# How deep does the oxidized skin of an aged epoxy moulding compound get?

I am modelling an epoxy moulding compound aged in air at 175 °C. Oxygen dissolves at the surface and diffuses inward with diffusivity $D$. Wherever some oxygen is left, the polymer consumes it at a constant rate $r$ per unit volume, whatever the local concentration. The surface is held at the dissolved concentration $C$.

At what depth does the oxidation of a thick part stop? And how thin must a sheet be, with both faces exposed, to oxidize all the way through? I would like to see each step, and then numbers for a free film, a thicker body and a film moulded onto a substrate that lets no oxygen through.

---

## Answer

In the steady state the oxidation of a thick part stops at the depth

$$\delta=\sqrt{\frac{2DC}{r}} .$$

A sheet exposed on both faces is oxidized throughout if, and only if, it is thinner than $2\delta$. The problems below build this up one piece at a time, and the last one puts in numbers.

**Conventions.** The concentration $c$ counts moles of dissolved O₂ per volume of compound, filler included. The rate $r$ counts moles of O₂ consumed per volume of compound and per time. The compound is treated as uniform, with constant $D$, $C$ and $r$, and transport is along $x$ alone. The flux, positive toward larger $x$, is $J=-D\,dc/dx$. "Zero-order" means that the consumption is $r$ where $c>0$ and zero where $c=0$. A place counts as oxidized in the steady state if $c>0$ there.

---

### Problem 1: What holds inside the skin and at its edge?

A thick part fills $x\ge 0$, with its surface at $x=0$. Find the steady equation for $c$ in the oxidized region. Show that this region is a single layer of finite depth, and find the two conditions at its inner edge.

**Solution.** Take a slice between $x$ and $x+dx$. In the steady state, the oxygen that enters minus the oxygen that leaves equals the oxygen consumed:

$$J(x)-J(x+dx)=r\,dx .$$

Hence $dJ/dx=-r$, and with $J=-D\,dc/dx$,

$$D\,\frac{d^2c}{dx^2}=r\qquad\text{where } c>0 .$$

So $c$ is a parabola that opens upward. Such a parabola grows without bound if it is continued to infinite depth. The dissolved concentration is bounded, so the oxidized region that starts at the surface must end at some finite depth $\delta$.

There is no second oxidized region deeper down. If it were finite, $c$ would vanish at both its ends. A function that curves upward and vanishes at both ends of an interval is negative in between, which a concentration cannot be. If it were infinite, $c$ would again be unbounded.

Beyond $\delta$, then, $c=0$ and $J=0$. Concentration is continuous, because a jump would need an infinite flux. This gives the first edge condition, $c(\delta)=0$.

For the second, apply the balance to a thin layer from $\delta-\varepsilon$ to $\delta+\varepsilon$. Its outer half consumes oxygen and its inner half does not, so

$$J(\delta-\varepsilon)-J(\delta+\varepsilon)=r\varepsilon .$$

The second flux is zero, and the right side vanishes as $\varepsilon\to0$. The flux therefore falls to zero at the edge:

$$c(\delta)=0,\qquad \left.\frac{dc}{dx}\right|_{\delta}=0 .$$

---

### Problem 2: How deep is the skin?

Use the two edge conditions and $c(0)=C$ to find the profile and $\delta$. Then show what goes wrong with any other depth.

**Solution.** Integrate $c''=r/D$ from the edge outward. The first integration gives

$$\frac{dc}{dx}=-\frac{r}{D}(\delta-x),$$

and the second gives

$$c(x)=\frac{r}{2D}(\delta-x)^2 .$$

At the surface this must equal $C$, so $C=r\delta^2/(2D)$ and

$$\boxed{\;\delta=\sqrt{\frac{2DC}{r}}\;},\qquad c(x)=C\left(1-\frac{x}{\delta}\right)^2 .$$

Three conditions were imposed on a second-order equation. The third one fixes the unknown position of the edge.

To see this at work, pick a trial depth $d$ and impose $c(0)=C$ and $c(d)=0$ alone. The solution is

$$c_d(x)=C\left(1-\frac{x}{d}\right)-\frac{r}{2D}\,x(d-x),$$

and its slope at the trial edge is

$$c_d'(d)=-\frac{C}{d}+\frac{rd}{2D}=\frac{r}{2Dd}\left(d^2-\delta^2\right).$$

- If $d<\delta$, the slope is negative. Oxygen still flows inward at the edge, into a region that is supposed to contain none.
- If $d>\delta$, the slope is positive. The concentration is then negative just outside the edge.

Only $d=\delta$ avoids both contradictions.

---

### Problem 3: How much oxygen does the skin take up?

Find the steady uptake per exposed area and the amount of oxygen dissolved in the skin. Which parameters follow from a known uptake and a known depth?

**Solution.** The flux at the surface is

$$J_0=-D\,c'(0)=\frac{2DC}{\delta}.$$

Since $2DC=r\delta^2$, this equals $r\delta$, which is the total consumption in the skin per area. Written with the original parameters,

$$J_0=r\delta=\sqrt{2DCr}.$$

The dissolved stock per area is

$$\int_0^\delta C\left(1-\frac{x}{\delta}\right)^2dx=\frac{C\delta}{3}.$$

If $J_0$ and $\delta$ are both known, then

$$r=\frac{J_0}{\delta},\qquad DC=\frac{J_0\,\delta}{2}.$$

These two data do not separate $D$ from $C$, because both $J_0$ and $\delta$ contain them as the product $DC$.

---

### Problem 4: When is a sheet oxidized throughout?

A sheet fills $0\le x\le L$, and both faces are held at $C$. Find the condition for $c>0$ everywhere. Describe the thicker sheet, and then a film of thickness $h$ with one face sealed.

**Solution.** Suppose first that the whole sheet is oxidized. Then $Dc''=r$ holds throughout, with $c(0)=c(L)=C$, and

$$c(x)=C-\frac{r}{2D}\,x(L-x).$$

The product $x(L-x)$ is largest at $x=L/2$, so the concentration is lowest at the mid-plane:

$$c_{\min}=C-\frac{rL^2}{8D}=C\left(1-\frac{L^2}{4\delta^2}\right).$$

The last form uses $r/D=2C/\delta^2$. The supposition is consistent when $c_{\min}>0$, which means

$$\boxed{\;L<2\delta\;}$$

**Thicker sheet.** If $L>2\delta$, the full parabola would be negative around the mid-plane. The steady state then has a skin of depth $\delta$ on each face, with the profile of Problem 2, and a core of thickness $L-2\delta$ without oxygen. The oxidized fraction of the thickness is $2\delta/L$. At $L=2\delta$ the core has shrunk to the mid-plane, where $c=0$.

The two cases do not overlap. Next to a core, each skin must meet the edge conditions of Problem 1, so it has depth $\delta$. Two such skins do not fit into a sheet thinner than $2\delta$.

**One face sealed.** Let the film have its exposed face at $x=0$ and an impermeable substrate at $x=h$. No oxygen crosses the sealed face, so $c'(h)=0$. The mid-plane of a symmetric sheet obeys the same condition. The film therefore behaves as one half of a sheet with $L=2h$, and it is oxidized throughout if, and only if, $h<\delta$. Sealing one face halves the permitted thickness.

---

### Problem 5: Does oxygen dissolved beforehand spoil the picture?

A sheet with $L>2\delta$ starts at $t=0$ with the concentration $C$ everywhere. Its core then oxidizes for a while on this initial stock. Find an upper bound for the oxygen consumed there, and compare it with the consumption in the skins.

**Solution.** Write $\theta(c)=1$ for $c>0$ and $\theta(0)=0$. Before the steady state is reached,

$$\frac{\partial c}{\partial t}=D\frac{\partial^2c}{\partial x^2}-r\,\theta(c).$$

Let $c_s$ be the steady profile of Problem 4. At the start $c=C\ge c_s$, and both are equal to $C$ on the faces. The sink does not decrease when $c$ increases, so the comparison principle for diffusion equations keeps $c\ge c_s$ at all later times.

In the skins this means $c>0$ from the start. Each unit volume there has consumed exactly $rt$ by the time $t$.

For the core, look at the excess $w=c-c_s\ge0$. Subtracting the steady equation gives

$$\frac{\partial w}{\partial t}=D\frac{\partial^2w}{\partial x^2}-r\left[\theta(c)-\theta(c_s)\right].$$

The bracket is zero in the skins and equals $\theta(c)$ in the core. Now integrate over the thickness and over time. The excess is zero on the faces and not negative inside, so it can leave through the faces but not enter. The extra consumption in the core is therefore at most the initial excess. That is the initial stock $CL$ minus the stock $C\delta/3$ of each steady skin:

$$\text{core consumption per area}\;\le\; C\left(L-\frac{2\delta}{3}\right).$$

Divide by the core thickness $L-2\delta$ to get the mean consumption per volume, and then by $rt$ to compare with the skin:

$$\frac{\text{mean core dose}}{\text{skin dose}}\;\le\;\frac{C\,(L-2\delta/3)}{rt\,(L-2\delta)} .$$

The bound falls as $1/t$. With long ageing, the steady skin depth also marks the boundary between the strongly and the weakly oxidized material.

---

### Problem 6: How does the gas around the part enter?

The surface is in equilibrium with an ideal gas at temperature $T$ and oxygen partial pressure $p$. The dissolved concentration is $K$ times the concentration in the gas, with $K$ independent of $p$. Express $\delta$ through $p$. What pressure oxidizes a given sheet throughout at the same temperature?

**Solution.** The gas contains $p/(RT)$ moles of oxygen per volume, where $R$ is the gas constant. So

$$C=\frac{Kp}{RT},\qquad \delta=\sqrt{\frac{2DKp}{rRT}} .$$

At fixed temperature, and with $D$, $K$ and $r$ independent of $p$, the depth grows as $\sqrt p$. Let $\delta_0$ be the depth at the pressure $p_0$. The condition $L<2\delta$ becomes $L<2\delta_0\sqrt{p/p_0}$, or

$$p>p_0\left(\frac{L}{2\delta_0}\right)^2 .$$

A sheet twice as thick needs four times the oxygen pressure.

---

### Problem 7: Moulding compound in air at the ageing temperature

A model moulding compound is aged at 175 °C for 3.6 × 10⁶ s in air of total pressure 10⁵ Pa and oxygen mole fraction 0.21. Its assumed parameters at this temperature are

- diffusivity $D$ = 5 × 10⁻¹² m²/s,
- partition coefficient $K$ = 0.1,
- consumption rate $r$ = 2 × 10⁻⁴ mol/(m³ s).

Find the skin depth. Then decide which of these parts oxidize throughout: a free film of 0.25 mm, a free body of 1 mm, and a film of 0.25 mm on an impermeable substrate.

**Solution.** The oxygen partial pressure is 21000 Pa. With $T$ = (175 + 273.15) K = 448.15 K, the surface concentration is

$C=Kp/(RT)$ = 0.564 mol/m³.

The skin depth follows from Problem 2:

$\delta=\sqrt{2DC/r}$ = **0.168 mm**.

A sheet exposed on both faces must therefore be thinner than $2\delta$ = **0.336 mm** to oxidize throughout. With one face sealed, the limit is $\delta$ itself.

| Part | Thickness (mm) | Limit (mm) | Unoxidized thickness (mm) |
|---|---|---|---|
| Free film | 0.25 | 0.336 | 0 |
| Free body | 1 | 0.336 | 0.664 |
| Film on substrate | 0.25 | 0.168 | 0.0821 |

The free film oxidizes throughout. At its mid-plane the concentration is still 0.251 mol/m³. The same film on the substrate does not, and its unoxidized layer lies against the sealed face. In the free body, the two skins make up a fraction 0.336 of the thickness.

The decision which parts oxidize throughout can be read from their steady concentration profiles, plotted against the position as a fraction of each part's own thickness $L$, with the sealed face of the film on the substrate at $x/L=1$. Both films are 0.25 mm thick and the body 1 mm, all at 175 °C and an oxygen partial pressure of 21000 Pa, with the values of $D$, $K$ and $r$ listed above. The curve of the free film stays above zero everywhere, that of the body is zero between its two skins, and that of the film on the substrate reaches zero before the sealed face.

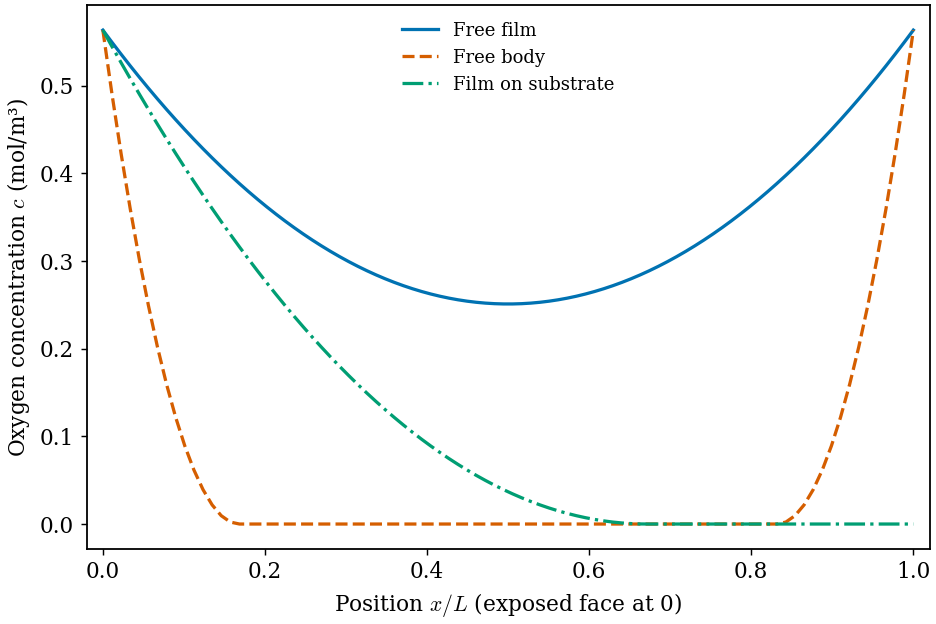

**Start-up.** Let the body start with the concentration $C$ throughout, as in Problem 5. After the ageing time, each unit volume of skin has consumed $rt$ = 720 mol/m³. The mean dose of the core is at most 0.00105 of this, which is below one hundredth. The steady depth thus separates two clearly different doses in this model.

**More oxygen.** By Problem 6, the body would oxidize throughout at the same temperature if the oxygen partial pressure exceeded 1.86 × 10⁵ Pa, with $D$, $K$ and $r$ unchanged.

These numbers belong to the model compound with its assumed parameters. For another compound under the same premises, the depth scales as $\sqrt{DK/r}$ at the same temperature and oxygen pressure, so a fourfold consumption rate halves the skin.